# How many cells can a bitline carry when one parameter changes?

## Question

A planar-cell DRAM runs at $V_{DD}$ = 5 V with a storage capacitance $C_s$ = 40 fF. The model adds three assumed parameters: a bitline capacitance per attached cell $c$ = 2 fF, a fixed sense-amplifier capacitance $C_{SA}$ = 50 fF, and a required signal $V_{min}$ = 150 mV.

Starting from this design each time, one item is changed:

- **A.** $V_{DD}$ is lowered by one fifth, to 4.0 V.
- **B.** $C_s$ is lowered by one fifth, to 32 fF.
- **C.** $c$ is lowered by one fifth, to 1.6 fF.
- **D.** $V_{min}$ is halved, to 75 mV.
- **E.** The stored high level falls short of $V_{DD}$ by $\delta$ = 0.5 V, while the low level stays at 0.

In which direction, and how far, does the maximum number of cells per bitline move?

## The result to reason from

The premises are:

- The bitline and its reference are precharged to $V_{DD}/2$, and the reference stays there.
- The cell stores $V_{DD}$ or 0, except in case E.
- Charge sharing runs to completion without loss of charge.
- The signal is the magnitude of the voltage difference between bitline and reference, before the sense amplifier fires.

With $N$ cells attached, the bitline capacitance is $C_B = Nc + C_{SA}$. For a stored high level, charge conservation gives the final voltage

$$V_f = \frac{C_s V_{DD} + C_B V_{DD}/2}{C_s + C_B},$$

so the signal is

$$\Delta V = V_f - \frac{V_{DD}}{2} = \frac{V_{DD}}{2}\,\frac{C_s}{C_s + C_B}.$$

A stored 0 gives the same magnitude with opposite sign. The condition $\Delta V \ge V_{min}$ limits the total capacitance that shares the charge:

$$Nc + C_{SA} + C_s \le C_{tot}, \qquad C_{tot} = \frac{C_s V_{DD}}{2V_{min}}.$$

Taking the equality gives the limit

$$N = \frac{C_s}{c}\left(\frac{V_{DD}}{2V_{min}} - 1\right) - \frac{C_{SA}}{c}.$$

The number of cells that can be built is $N$ rounded down to a whole number.

## Prediction by reasoning

Read $C_{tot}$ as a budget. The overhead $C_s + C_{SA}$ is paid first, and the cells on the bitline share the remainder, $Nc$.

**A: down by more than one fifth.** The budget shrinks by one fifth, but the overhead does not. The remainder absorbs the whole loss.

**B: down by more than one fifth, but by less than in A.** The budget again shrinks by one fifth. This time the $C_s$ part of the overhead shrinks with it, and $C_{SA}$ alone stays fixed.

**C: up by one quarter.** Budget and overhead are unchanged. The same remainder is divided into portions four fifths as large.

**D: more than doubled.** The budget doubles while the overhead stays the same, so the whole increase goes to the remainder.

**E: the same as A.** The high level now drives the bitline with $V_{DD}/2 - \delta$ instead of $V_{DD}/2$. The low level keeps its full signal, so the high level sets the limit. Its budget is multiplied by $1 - 2\delta/V_{DD}$, which is four fifths here. A shortfall $\delta$ in the stored level therefore costs as many cells as a supply reduction of $2\delta$.

## Prediction by calculation

At the start, the budget is 667 fF and the overhead is 90 fF. This leaves 577 fF for the cells, or $N$ = 288.3.

Inserting each change into the result gives the new limit $N'$ in terms of the old one:

$$N'_A = N'_E = \frac{4}{5}N - \frac{C_s + C_{SA}}{5c}, \qquad N'_B = \frac{4}{5}N - \frac{C_{SA}}{5c},$$

$$N'_C = \frac{5}{4}N, \qquad N'_D = 2N + \frac{C_s + C_{SA}}{c}.$$

| Case | Limit | Ratio to start | Whole cells |
|---|---|---|---|
| Start | 288.3 | 1 | 288 |
| A: lower $V_{DD}$ | 221.7 | 0.769 | 221 |
| B: lower $C_s$ | 225.7 | 0.783 | 225 |
| C: lower $c$ | 360.4 | 1.25 | 360 |
| D: half $V_{min}$ | 621.7 | 2.16 | 621 |
| E: weak high level | 221.7 | 0.769 | 221 |

The ratios confirm every predicted direction and the order of A and B. The limits in A and B differ by $C_s/(5c)$, because the budgets are equal and the overhead is smaller by $C_s/5$ in B than in A.

How many cells can be attached before the signal falls below the required value? The plot shows $\Delta V$ against $N$ for the starting design and for cases A and C, with $C_s$ = 40 fF and $C_{SA}$ = 50 fF held fixed. Each limit is the crossing with the line at $V_{min}$: it moves left from the start to A and right to C, while for D the starting curve runs on to the line at $V_{min}/2$ and crosses it at more than twice the original $N$.

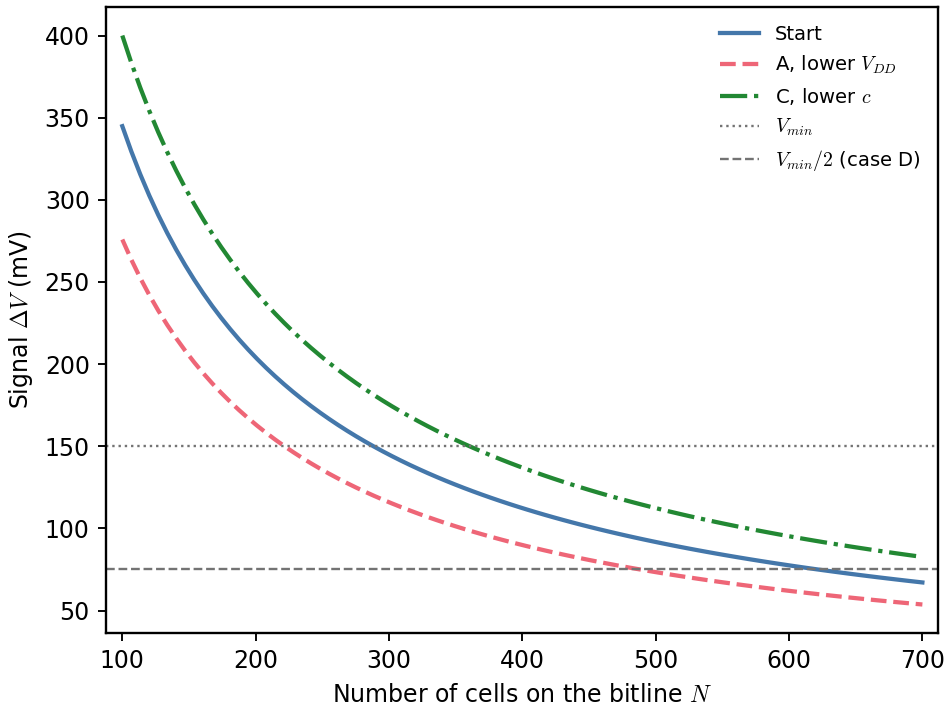

## Using the result: repairing case A

Suppose the supply must drop as in A, but the original $N$ has to be kept by enlarging $C_s$. With $c$, $C_{SA}$ and $V_{min}$ fixed, $C_s\,[V_{DD}/(2V_{min}) - 1]$ must keep its value. With $r = V_{DD}/(2V_{min})$ taken at the original supply, the new capacitance is

$$C_s' = C_s\,\frac{r - 1}{\tfrac{4}{5}r - 1}.$$

This gives 50.8 fF. An increase by one quarter, to 50 fF, would restore the budget but not $N$, because the larger storage capacitor also adds to the overhead.